\section*{Area-ratio law of galvanic corrosion and its limit by passivation}

\subsection*{Statement}

An anodic metal of wetted area $A_a$ and a cathodic metal of wetted area $A_c$ are in electrical contact and lie in one electrolyte. The area ratio is $r=A_c/A_a$. The anodic and cathodic current densities $i_a$ and $i_c$ are both counted as positive magnitudes, each per unit area of its own metal. The premises are the following.

\begin{enumerate}
\item There is no ohmic drop in the metals or the electrolyte, so both metals have one electrode potential $E$. Each carries a uniform current density.
\item The sole reaction on the cathode is the reduction of dissolved oxygen, whose supply limits $i_c$ to at most $i_L$.
\item The sole reaction on the anode is dissolution, with $z$ electrons released per atom. No oxygen is reduced there.
\item The couple is in a steady state, with constant areas and no external current.
\end{enumerate}

With $M$ the molar mass and $\rho$ the mass density of the anode, and $F$ the Faraday constant, the anodic current density and the thickness loss rate $v$ obey
\begin{equation}\label{eq:bound}
i_a=r\,i_c\le r\,i_L,\qquad v=\frac{M\,i_a}{zF\rho}.
\end{equation}
Under cathodic diffusion control, that is, in the limit $i_c\to i_L$, the bound is reached and gives the \emph{area-ratio law}
\begin{equation}\label{eq:law}
i_a=i_L\frac{A_c}{A_a},\qquad v=\frac{M\,i_L}{zF\rho}\,\frac{A_c}{A_a}.
\end{equation}

The law requires that the anode can deliver the density $r\,i_L$ at a potential at which the cathode is still at its limit. Let the anode be one that passivates: below a potential $E_p$ it dissolves actively, at a density that rises towards a critical value $i_{\mathrm{crit}}$, and from $E_p$ upward it carries a film and dissolves at a smaller, constant density $i_p$. Define
\begin{equation}\label{eq:J}
q=\frac{i_c(E_p)}{i_L},\qquad J=q\,r\,i_L ,
\end{equation}
so that $J$ is the cathodic current at $E_p$ per unit area of the anode. For the polarisation curves \eqref{eq:cathode} and \eqref{eq:anode} below, three results hold.

\begin{enumerate}
\item[(a)] An active steady state, with $E<E_p$, exists if and only if $J<i_{\mathrm{crit}}$. In it, $i_a$ falls short of the law \eqref{eq:law} by a fraction smaller than $1-q$.
\item[(b)] A passive steady state, with $E\ge E_p$, exists if and only if $J\ge i_p$. In it the anode controls the rate,
\begin{equation}\label{eq:passive}
i_a=i_p,\qquad v=\frac{M\,i_p}{zF\rho},
\end{equation}
and the law \eqref{eq:law} overestimates the loss by the factor $r\,i_L/i_p$.
\item[(c)] For $i_p\le J<i_{\mathrm{crit}}$ both states exist, and the initial potential decides which one the couple takes.
\end{enumerate}

\subsection*{Model of a cobalt liner beside copper}

A polished copper line of width $w$ has a cobalt liner of thickness $t$ on each side wall. During post-polish cleaning the top faces of the line and of the two liners are wetted. For a line of length $\ell$,
\begin{equation}\label{eq:ratio}
A_c=w\ell,\qquad A_a=2t\ell,\qquad r=\frac{w}{2t}.
\end{equation}
The liner is assumed to be the anode and the copper to be an inert cathode. The wetted face of the liner recedes along its normal, down the side wall, so the thickness loss appears as a recess of depth $h=v\tau$ after a cleaning time $\tau$. The steady state is taken to hold throughout $\tau$, the liner is taken to be deeper than the recess, and copper uncovered by the recess is not added to $A_c$.

\paragraph{Cathode.} Oxygen is assumed to be reduced irreversibly with $n$ = 4 electrons per molecule,
\begin{equation}
\mathrm{O_2+2\,H_2O+4\,e^-\to 4\,OH^-}.
\end{equation}
Let $c_b$ be its concentration in the bulk of the liquid and $c_s$ that at the copper. Transport supplies the flux $k_m(c_b-c_s)$ per unit copper area, with a mass-transfer coefficient $k_m$ taken to be independent of $w$. The reaction consumes the flux $k(E)\,c_s$, with a rate constant of Tafel form,
\begin{equation}
k(E)=k_m\exp\!\left(-\frac{E-E_h}{b_c}\right).
\end{equation}
Here $E_h$ is the potential at which $k=k_m$. The Tafel slopes $b_c$ and $b_a$ are positive and refer to natural logarithms. Equating the two fluxes gives $c_s=k_mc_b/(k_m+k)$, and multiplying the flux by $nF$ gives
\begin{equation}\label{eq:cathode}
i_c(E)=\frac{i_L}{1+\exp[(E-E_h)/b_c]},\qquad i_L=nFk_mc_b,\qquad \frac{c_s}{c_b}=1-\frac{i_c}{i_L}.
\end{equation}
The density $i_c$ decreases strictly with $E$, from the plateau $i_L$ at low potential to zero at high potential. Neither $E_h$ nor $q$ depends on $c_b$.

\paragraph{Anode.} The liner is assumed to dissolve irreversibly along the curve
\begin{equation}\label{eq:anode}
i_a(E)=
\begin{cases}
i_0\exp(E/b_a), & E<E_p,\\
i_p, & E\ge E_p,
\end{cases}
\qquad i_{\mathrm{crit}}=i_0\exp(E_p/b_a)>i_p .
\end{equation}
The zero of $E$ is the potential at which the active branch has the density $i_0$. The film is taken to appear or vanish as soon as $E$ crosses $E_p$ and to consume no charge in forming. It has a constant thickness, so the whole of $i_p$ removes metal.

\paragraph{Parameters.} The line has $w$ = 60 nm and $t$ = 3 nm, the cleaning lasts $\tau$ = 30 s, and the liquid holds $c_b$ = 0.25 mol/m$^3$ of oxygen. The mass of a cobalt atom is 58.93 amu, and $M$ is this mass times the Avogadro constant. The remaining parameters are assumed, so every numerical result below is the model's and not a property of the real metals.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value\\
\hline
Electrons per dissolved atom & $z$ & 2\\
Mass density of the liner & $\rho$ & 9 g/cm$^3$\\
Mass-transfer coefficient & $k_m$ & 0.1 mm/s\\
Half-wave potential of the cathode & $E_h$ & 400 mV\\
Cathodic Tafel slope & $b_c$ & 50 mV\\
Active density at $E=0$ & $i_0$ & 1 A/m$^2$\\
Anodic Tafel slope & $b_a$ & 40 mV\\
Passivation potential & $E_p$ & 120 mV\\
Passive density & $i_p$ & 0.5 A/m$^2$\\
\hline
\end{tabular}
\end{center}

These values give $r$ = 10, $i_L$ = 9.65 A/m$^2$, $i_{\mathrm{crit}}$ = 20.1 A/m$^2$ and $q$ = 0.9963.

\subsection*{A wrong attempt}

\textbf{The argument of this section is wrong, and so is its answer.} It forgets that passivation can put the anode in control of the rate.

The electrons released by the liner are consumed on the copper, so
\begin{equation}\label{eq:W1}
A_a\,i_a=A_c\,i_c. \tag{W1}
\end{equation}
The liner is the dissolving metal, and the attempt gives it a Tafel law at whatever potential the couple reaches:
\begin{equation}\label{eq:W2}
i_a=i_0\exp(E/b_a)\quad\text{for all }E. \tag{W2}
\end{equation}
This density has no upper limit, whereas the oxygen supply has one. The attempt concludes that the oxygen supply sets the rate, puts the cathode on its plateau, and obtains
\begin{equation}\label{eq:W3}
i_c=i_L,\qquad i_a=r\,i_L,\qquad E_W=b_a\ln\frac{r\,i_L}{i_0}, \tag{W3}
\end{equation}
where $E_W$ is the potential at which \eqref{eq:W2} delivers this density. The numbers are $i_a$ = 96.5 A/m$^2$ and $E_W$ = 183 mV.

The attempt then checks its plateau assumption. At $E_W$, equation \eqref{eq:cathode} gives $i_c/i_L$ = 0.987, so the cathode appears to be under diffusion control, as supposed. Faraday's law finally gives
\begin{equation}\label{eq:W4}
v_W=\frac{M\,i_L}{zF\rho}\,\frac{w}{2t},\qquad h_W=v_W\tau. \tag{W4}
\end{equation}
The \textbf{wrong answer} is a loss rate of 3.27 nm/s and a recess of 98.2 nm.

\subsection*{The symptom}

The answer fails when it is put back into the full anode curve. The potential $E_W$ lies 62.8 mV above $E_p$, so by \eqref{eq:anode} the liner is passive there and delivers 0.5 A/m$^2$. At the same potential the copper draws $r\,i_c(E_W)$ = 95.2 A/m$^2$ per unit liner area. A share of 99.5 \% of the cathodic current is therefore matched by no dissolution. The supposed steady state violates the charge balance \eqref{eq:W1} from which it was derived.

No other choice of potential rescues the answer. The curve \eqref{eq:anode} stays below $i_{\mathrm{crit}}$ at every $E$, so the recess has a ceiling that contains no property of the cathode:
\begin{equation}\label{eq:ceiling}
h<h_{\mathrm{crit}}=\frac{M\,i_{\mathrm{crit}}\,\tau}{zF\rho}.
\end{equation}
In the model $h_{\mathrm{crit}}$ = 20.4 nm, and the wrong answer is 4.80 times this ceiling. The same defect shows without numbers: \eqref{eq:W4} grows without bound as the copper line is widened, while \eqref{eq:ceiling} does not depend on $w$.

\subsection*{The faulty line}

The faulty line is \eqref{eq:W2}. It extends the active branch, which \eqref{eq:anode} defines for $E<E_p$, to all potentials. Once this is done, the anode can meet any demand at a finite potential, and the possibility that it limits the current has been removed before the balance is solved.

Line \eqref{eq:W1} is correct. Line \eqref{eq:W3} inherits the fault but is not its source. If \eqref{eq:W2} is kept and \eqref{eq:W1} is solved numerically with the full cathode curve \eqref{eq:cathode}, the result is $i_a$ = 95.3 A/m$^2$, which lies 1.3 \% below \eqref{eq:W3} and still exceeds $i_{\mathrm{crit}}$. Line \eqref{eq:W4} converts a wrong current into a depth by a correct formula.

The check made in the attempt could not reveal the slip, because it tested the cathode at a potential computed from the faulty anode curve. The missing check is on the anode: \eqref{eq:W3} lies on the active branch if $E_W<E_p$, which is the same as $r\,i_L<i_{\mathrm{crit}}$. The model line does not meet this condition.

\subsection*{Corrected derivation}

\paragraph{Charge balance and loss rate.} Dissolution leaves electrons in the joined metals at the rate $A_ai_a$, measured as a current, and reduction removes them at the rate $A_ci_c$. In a steady state without external current the two are equal, so $i_a=r\,i_c$, and $i_c\le i_L$ gives the inequality in \eqref{eq:bound}. In a time $\tau$ the charge $A_ai_a\tau$ dissolves $A_ai_a\tau/(zF)$ moles of metal, each of volume $M/\rho$. Dividing the dissolved volume by $A_a\tau$ gives $v=Mi_a/(zF\rho)$. This proves \eqref{eq:bound}, and the limit $i_c\to i_L$ gives \eqref{eq:law}.

Whether that limit is approached depends on the potential, which has to be found from both curves. The steady states are the zeros of
\begin{equation}\label{eq:f}
f(E)=r\,i_c(E)-i_a(E).
\end{equation}
On each branch of \eqref{eq:anode}, $i_c$ decreases strictly and $i_a$ does not decrease. Hence $f$ is continuous and strictly decreasing on each branch and has at most one zero there. At $E_p$ it jumps upward from $J-i_{\mathrm{crit}}$ to $J-i_p$.

\paragraph{Active branch.} As $E\to-\infty$, $f$ tends to $r\,i_L>0$. As $E$ approaches $E_p$ from below, $f$ tends to $J-i_{\mathrm{crit}}$. A zero $E_1<E_p$ therefore exists if and only if $J<i_{\mathrm{crit}}$, and it solves
\begin{equation}\label{eq:active}
i_0\exp(E_1/b_a)=\frac{r\,i_L}{1+\exp[(E_1-E_h)/b_c]}.
\end{equation}
Because $i_c$ decreases with $E$ and $E_1<E_p$, the density $i_c(E_1)$ lies between $i_c(E_p)=q\,i_L$ and $i_L$. Multiplication by $r$ gives
\begin{equation}\label{eq:squeeze}
q\,r\,i_L<i_a<r\,i_L,\qquad 1-q=\frac{1}{1+\exp[(E_h-E_p)/b_c]}.
\end{equation}
This proves (a). The area-ratio law is thus the limit of the active state for $(E_h-E_p)/b_c\to\infty$. With the assumed parameters, any active state follows it to within 0.37 \%.

\paragraph{Passive branch.} Here $f(E_p)=J-i_p$, and $f$ tends to $-i_p<0$ as $E\to\infty$. A zero $E_2\ge E_p$ therefore exists if and only if $J\ge i_p$. The anodic density there is $i_p$ whatever the value of $E_2$, which gives \eqref{eq:passive}. Solving $r\,i_c(E_2)=i_p$ with \eqref{eq:cathode} gives the potential and the state of the cathode:
\begin{equation}\label{eq:E2}
E_2=E_h+b_c\ln\!\left(\frac{r\,i_L}{i_p}-1\right),\qquad \frac{i_c}{i_L}=\frac{i_p}{r\,i_L},\qquad \frac{c_s}{c_b}=1-\frac{i_p}{r\,i_L}.
\end{equation}
The logarithm is defined because $r\,i_L>J\ge i_p$. Dividing \eqref{eq:law} by \eqref{eq:passive} gives the factor by which the law overestimates the loss,
\begin{equation}\label{eq:factor}
K=\frac{r\,i_L}{i_p}=\frac{w}{2t}\,\frac{nFk_mc_b}{i_p}.
\end{equation}
This proves (b). By \eqref{eq:E2}, $K$ is the reciprocal of the fraction of the limiting current that the cathode carries.

\paragraph{Selection of the state.} For this step let the potential vary with time $t'$, and give the joined metals a constant capacitance $C>0$ against the electrolyte. A net removal of electrons raises the potential, so
\begin{equation}\label{eq:dynamics}
C\,\frac{dE}{dt'}=A_c\,i_c-A_a\,i_a=A_a\,f(E).
\end{equation}
On a branch that contains a zero, $f$ is positive below the zero and negative above it. A potential that starts on that branch therefore moves towards the zero and does not leave the branch. For $i_p\le J<i_{\mathrm{crit}}$ both branches contain a zero: a liner that starts bare, with $E<E_p$, stays active, and one that starts with its film stays passive. This proves (c).

For $J>i_{\mathrm{crit}}$, $f$ exceeds the positive number $J-i_{\mathrm{crit}}$ on the whole active branch. The potential of a bare liner then crosses $E_p$ in a finite time and goes on towards $E_2$, so the copper itself drives the liner into passivity. For $J<i_p$, $f$ is at most the negative number $J-i_p$ on the whole passive branch. The potential then falls through $E_p$, the film is lost, and the liner goes to the active state.

\paragraph{Which electrode controls the rate.} Define the logarithmic slopes of the two curves,
\begin{equation}
g_a=\frac{d\ln i_a}{dE},\qquad g_c=-\frac{d\ln i_c}{dE}=\frac{1}{b_c}\left(1-\frac{i_c}{i_L}\right).
\end{equation}
Differentiating $\ln i_a=\ln r+\ln i_c$ within one branch gives $g_a\,dE=d\ln r-g_c\,dE$. The response of the dissolution to the area ratio is therefore
\begin{equation}\label{eq:sigma}
\sigma=\frac{d\ln i_a}{d\ln r}=\frac{g_a}{g_a+g_c}.
\end{equation}
The response to $c_b$ is the same, since $r$ and $c_b$ enter the balance through their product. The electrode with the flatter logarithmic curve thus controls the rate: $\sigma\to1$ for $g_c/g_a\to0$, and $\sigma\to0$ for $g_a/g_c\to0$. In the active state $g_a=1/b_a$ and $g_c<(1-q)/b_c$, so $\sigma$ lies between $1/[1+(1-q)b_a/b_c]$ = 0.9971 and 1. In the passive state $g_a=0$ and $\sigma=0$. More copper or more oxygen then raises the potential according to \eqref{eq:E2} and leaves the loss rate unchanged.

\subsection*{Size of the error}

For the model line $J$ = 96.1 A/m$^2$, which exceeds $i_{\mathrm{crit}}$. There is no active state, and the liner becomes passive from either starting condition. Equation \eqref{eq:E2} gives $E_2$ = 663 mV, which is 480 mV above the potential of the wrong attempt. The copper carries 0.518 \% of its limiting current, and the oxygen concentration at its surface is 99.5 \% of the bulk value, where the attempt supposed it to be zero.

The correct loss rate is 0.0170 nm/s and the correct recess is 0.509 nm, against the wrong 98.2 nm. \textbf{The attempt overestimates the recess by the factor $K$ = 193.} By \eqref{eq:factor} this factor grows in proportion to the line width. At the given oxygen concentration the active state is absent for all widths
\begin{equation}
w\ge\frac{2t\,i_{\mathrm{crit}}}{q\,i_L},
\end{equation}
that is, from 12.5 nm upward. Wherever it is absent, $K=J/(q\,i_p)$ is at least $i_{\mathrm{crit}}/(q\,i_p)$ = 40.3.

The slip also gives a wrong dependence on the oxygen content of the cleaning liquid. At fixed geometry the conditions $J=i_p$ and $J=i_{\mathrm{crit}}$ define two concentrations,
\begin{equation}
c_{\mathrm{low}}=\frac{i_p}{q\,r\,nFk_m},\qquad c_{\mathrm{high}}=\frac{i_{\mathrm{crit}}}{q\,r\,nFk_m},
\end{equation}
which are 0.00130 mol/m$^3$ and 0.0522 mol/m$^3$. The passive state exists from $c_{\mathrm{low}}$ upward and the active state below $c_{\mathrm{high}}$. The table gives the recess after 30 s from the law \eqref{eq:law}, from the numerical solution of \eqref{eq:active}, and from \eqref{eq:passive}. The entry ``none'' means that the state does not exist.

\begin{center}
\begin{tabular}{ccccc}
\hline
$c_b$ (mol/m$^3$) & $J$ (A/m$^2$) & Law (nm) & Active (nm) & Passive (nm)\\
\hline
0.25 & 96.1 & 98.2 & none & 0.509\\
0.1 & 38.5 & 39.3 & none & 0.509\\
0.025 & 9.61 & 9.82 & 9.80 & 0.509\\
0.005 & 1.92 & 1.96 & 1.96 & 0.509\\
0.001 & 0.385 & 0.393 & 0.393 & none\\
\hline
\end{tabular}
\end{center}

When the oxygen concentration is lowered from 0.25 to 0.025 mol/m$^3$, the wrong attempt predicts a recess smaller by a factor of 10. In the corrected solution the recess of a liner that starts with its film does not change. That of a liner that starts bare \emph{grows} by a factor of 19.3, because the copper no longer draws enough current to passivate it. For a bare liner the recess increases with $c_b$ according to \eqref{eq:squeeze}, approaches the ceiling of 20.4 nm as $c_b$ approaches $c_{\mathrm{high}}$ from below, and drops to 0.509 nm once $c_b$ exceeds $c_{\mathrm{high}}$.

The selection of the state by the starting condition gives two curves of recess against $c_b$, plotted with the law \eqref{eq:law} for $r$ = 10 and $\tau$ = 30 s. Below $c_{\mathrm{low}}$ both follow the law, and between $c_{\mathrm{low}}$ and $c_{\mathrm{high}}$ a bare liner still follows it while a liner that starts with its film stays at 0.509 nm. Above $c_{\mathrm{high}}$ both are passive, whereas the law rises on through the ceiling $h_{\mathrm{crit}}$.

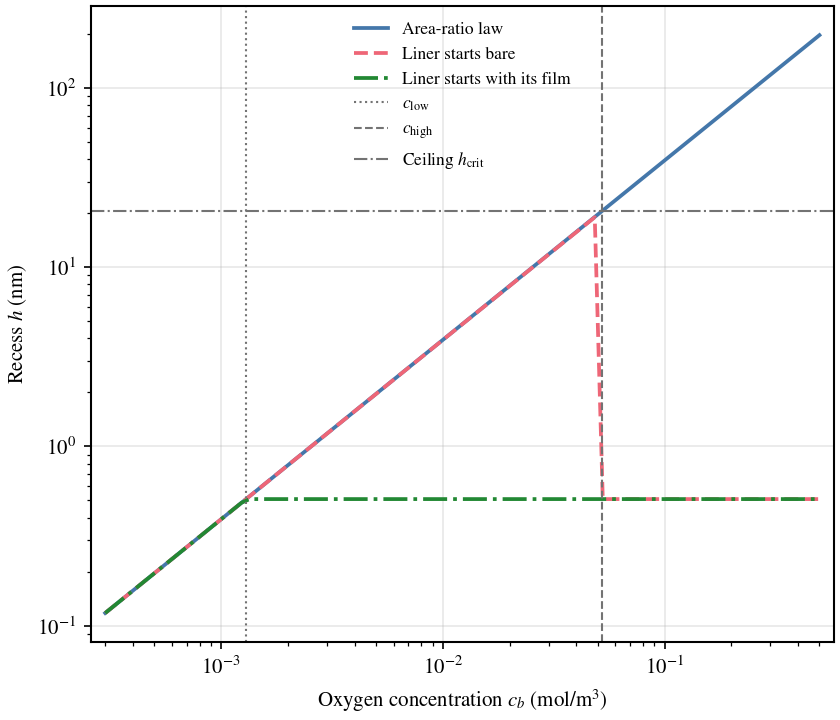

